# Energy sharing and probing depth in Auger-photoelectron coincidence

**Result.** A photon of energy $h\nu$ creates a core hole and a photoelectron of kinetic energy $E_p$. The hole decays to a two-hole state and an Auger electron of kinetic energy $E_A$. The pair has the joint distribution

$$P(E_p,E_A)=L_c(E_p-E_{p0})\,L_f(h\nu-E_p-E_A-E_f).$$

Fixing $E_p=E_{p0}+d$ moves the Auger line by $-d$ and leaves it with the width of the two-hole state alone. Pairs that escape without loss come from a mean depth $\lambda_{\rm eff}$ given by

$$\frac1{\lambda_{\rm eff}}=\frac1{\lambda_p\cos\alpha}+\frac1{\lambda_A\cos\beta}.$$

**Conventions.** $E_c$ and $E_f$ are the energies of the core-hole and two-hole states above the ground state, with the emitted electrons at rest in vacuum. The line centres are $E_{p0}=h\nu-E_c$ and $E_{A0}=E_c-E_f$. Each $L$ is a normalised Lorentzian of full width at half maximum $\Gamma$:

$$L(x;\Gamma)=\frac{\Gamma/2\pi}{x^2+\Gamma^2/4},\qquad L_c(x)=L(x;\Gamma_c),\quad L_f(x)=L(x;\Gamma_f).$$

**Premises.** The light is monochromatic. There is one core-hole state, and the two-hole state has spectral density $L_f$. Matrix elements are constant across the lines. The two electrons are told apart by their energies and do not interact with each other.

## Problem 1. The joint distribution

Let $M$ be the photoemission matrix element and $V$ the Auger matrix element, with continuum states normalised per unit energy. Show that the pair rate per unit $E_p$ and $E_A$ is

$$w=\frac{2\pi}{\hbar}|M|^2\,b\,P(E_p,E_A),\qquad b=\frac{2\pi|V|^2}{\Gamma_c}.$$

**Solution.** Put $\Delta=h\nu-E_p-E_c=-(E_p-E_{p0})$. Between photoemission and decay the core-hole amplitude falls as $e^{-\Gamma_ct/2\hbar}$. Summing over the time $t$ spent in that state gives the second-order amplitude

$$A=VM\left(-\frac{i}{\hbar}\right)\int_0^\infty e^{i\Delta t/\hbar-\Gamma_ct/2\hbar}\,dt=\frac{VM}{\Delta+i\Gamma_c/2}.$$

Its square is

$$|A|^2=\frac{|V|^2|M|^2}{\Delta^2+\Gamma_c^2/4}=|M|^2\,\frac{2\pi|V|^2}{\Gamma_c}\,L_c(E_p-E_{p0}),$$

because $L_c$ is even. Energy conservation leaves $h\nu-E_p-E_A$ for the two-hole state, whose spectral density at that energy is $L_f(h\nu-E_p-E_A-E_f)$. Fermi's golden rule multiplies $|A|^2$ by this density and by $2\pi/\hbar$, which gives $w$. The factor $b$ is the share of core-hole decays that enter this Auger channel, since $2\pi|V|^2$ is the channel's partial width.

## Problem 2. Fixing the photoelectron energy

Show that

1. at fixed $E_p=E_{p0}+d$ the Auger line is centred at $E_{A0}-d$ with width $\Gamma_f$;
2. without coincidence it is centred at $E_{A0}$ with width $\Gamma_c+\Gamma_f$;
3. the coincidence rate, integrated over $E_A$, falls with offset as $1/[1+(2d/\Gamma_c)^2]$.

**Solution.** Write $E_p=E_{p0}+u$ and $E_A=E_{A0}+y$. Since $E_{p0}+E_{A0}=h\nu-E_f$,

$$P=L_c(u)\,L_f(-u-y)=L_c(u)\,L_f(y+u).$$

*Part 1.* At $u=d$ the first factor is a constant. The second peaks at $y=-d$ and has width $\Gamma_f$. The core width affects the height of the line and not its shape. The energy sum $E_p+E_A$ stays centred at $h\nu-E_f$, so a photoelectron with surplus $d$ is paired with an Auger line lowered by $d$.

*Part 2.* Without coincidence, $P$ is integrated over $u$. As $L_c$ is even, the integral is the convolution of $L_c$ and $L_f$. The Fourier transform of $L(x;\Gamma)$ is $e^{-\Gamma|s|/2}$, and the transforms multiply:

$$e^{-\Gamma_c|s|/2}\,e^{-\Gamma_f|s|/2}=e^{-(\Gamma_c+\Gamma_f)|s|/2}.$$

Hence $\int P\,du=L(y;\Gamma_c+\Gamma_f)$.

*Part 3.* Integration over $y$ turns $L_f$ into 1 and leaves $L_c(d)$. Division by $L_c(0)$ gives the stated ratio.

## Problem 3. The depth from which pairs escape

Emitters fill the half-space $z>0$ below a flat surface uniformly and are excited uniformly. The electrons travel on straight lines at angles $\alpha$ and $\beta$ to the surface normal, measured inside the solid, with $\cos\alpha>0$ and $\cos\beta>0$. They are lost from their lines independently, with attenuation lengths $\lambda_p$ and $\lambda_A$. Show that the mean depth of origin of detected pairs is $\lambda_{\rm eff}$, and that a slab of thickness $t$ at the surface supplies the share

$$S=1-e^{-t/\lambda_{\rm eff}}.$$

**Solution.** From depth $z$ the path lengths are $z/\cos\alpha$ and $z/\cos\beta$. Both electrons must survive, so the probabilities multiply:

$$e^{-z/(\lambda_p\cos\alpha)}\,e^{-z/(\lambda_A\cos\beta)}=e^{-z/\lambda_{\rm eff}}.$$

The normalised depth distribution of detected pairs is $e^{-z/\lambda_{\rm eff}}/\lambda_{\rm eff}$. Its mean is $\lambda_{\rm eff}$, and its integral from 0 to $t$ is $S$.

For either electron detected alone, the same argument gives the mean depth $\lambda_p\cos\alpha$ or $\lambda_A\cos\beta$. Both terms in $1/\lambda_{\rm eff}$ are positive, so $\lambda_{\rm eff}$ is smaller than each of these depths.

## Problem 4. Line energies at a metal surface

Let $B_c$ be the energy needed to make the core hole with the removed electron placed at the Fermi level. Let $B_2$ be the energy needed to make the two-hole state with both removed electrons placed there. The work function is $\phi$. Show that, for kinetic energies just outside the surface,

$$E_{p0}=h\nu-B_c-\phi,\qquad E_{A0}=B_c-B_2-\phi.$$

**Solution.** Moving an electron from the Fermi level to rest in vacuum costs $\phi$. One electron has left in the core-hole state and two in the final state, so

$$E_c=B_c+\phi,\qquad E_f=B_2+2\phi.$$

Inserting these into $E_{p0}=h\nu-E_c$ and $E_{A0}=E_c-E_f$ gives the two results. Their sum is $h\nu-B_2-2\phi$, in which the work function enters twice and the core-level energy has cancelled.

## Problem 5. Silver 3d$_{5/2}$ with M$_5$N$_{45}$N$_{45}$

A silver (100) face is illuminated at $h\nu=$ 700 eV. The M$_5$ hole is the 3d$_{5/2}$ hole, and the N$_{45}$N$_{45}$ final state has two 4d holes. The work function is 4.36 eV (compiled value, Abhirup Patra 2017). The model keeps one two-hole term and uses these assumed parameters:

- energies $B_c=$ 368 eV and $B_2=$ 16 eV;
- widths $\Gamma_c=$ 0.3 eV and $\Gamma_f=$ 0.5 eV;
- attenuation lengths $\lambda_p=$ 0.7 nm and $\lambda_A=$ 0.8 nm.

The photoelectron analyser is set sharply to $d=$ 0.2 eV above the line centre. The interior angles are $\alpha=$ 20° and $\beta=$ 50°. Find the Auger line seen in coincidence, the mean depth of the pairs, and the share from the outermost 0.2 nm.

**Solution.** Problem 4 gives the line centres

$$E_{p0}=h\nu-B_c-\phi,\qquad E_{A0}=B_c-B_2-\phi,$$

which are 327.64 eV and 347.64 eV. Their separation exceeds ten times $\Gamma_c+\Gamma_f$, so the two lines are well resolved in energy.

By Problem 2 the Auger line changes as follows.

| Auger line | Centre (eV) | Full width (eV) |
|---|---|---|
| without coincidence | 347.64 | 0.80 |
| in coincidence at offset $d$ | 347.44 | 0.50 |

The integrated coincidence rate at this offset is 0.360 of its value at $d=0$.

Fixing the photoelectron energy, as in Problem 2, gives the Auger lines plotted here for $\Gamma_c=$ 0.3 eV and $\Gamma_f=$ 0.5 eV, each scaled to unit area. At $d=0$ the coincidence line is narrower than the line without coincidence and has the same centre. At $d=$ 0.2 eV it keeps this narrower shape and lies lower in energy by $d$.

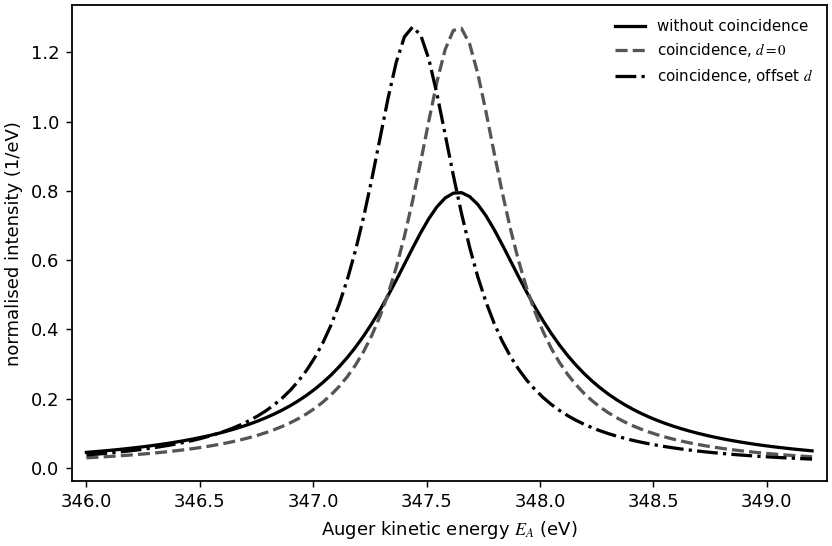

By Problem 3 the depths and the shares of the outermost slab are as follows.

| Detected | Mean depth (nm) | Share of slab |
|---|---|---|
| photoelectron alone | 0.658 | 0.262 |
| Auger electron alone | 0.514 | 0.322 |
| both in coincidence | 0.289 | 0.500 |

Coincidence therefore lowers the Auger line by $d$, removes $\Gamma_c$ from its width and raises the share of the outermost slab above that of either electron alone. With attenuation lengths constant across the lines, $\lambda_{\rm eff}$ does not contain $d$: the offset sets the line position and the angles set the depth. The numerical line positions, widths and depths are those of the model with its assumed parameters.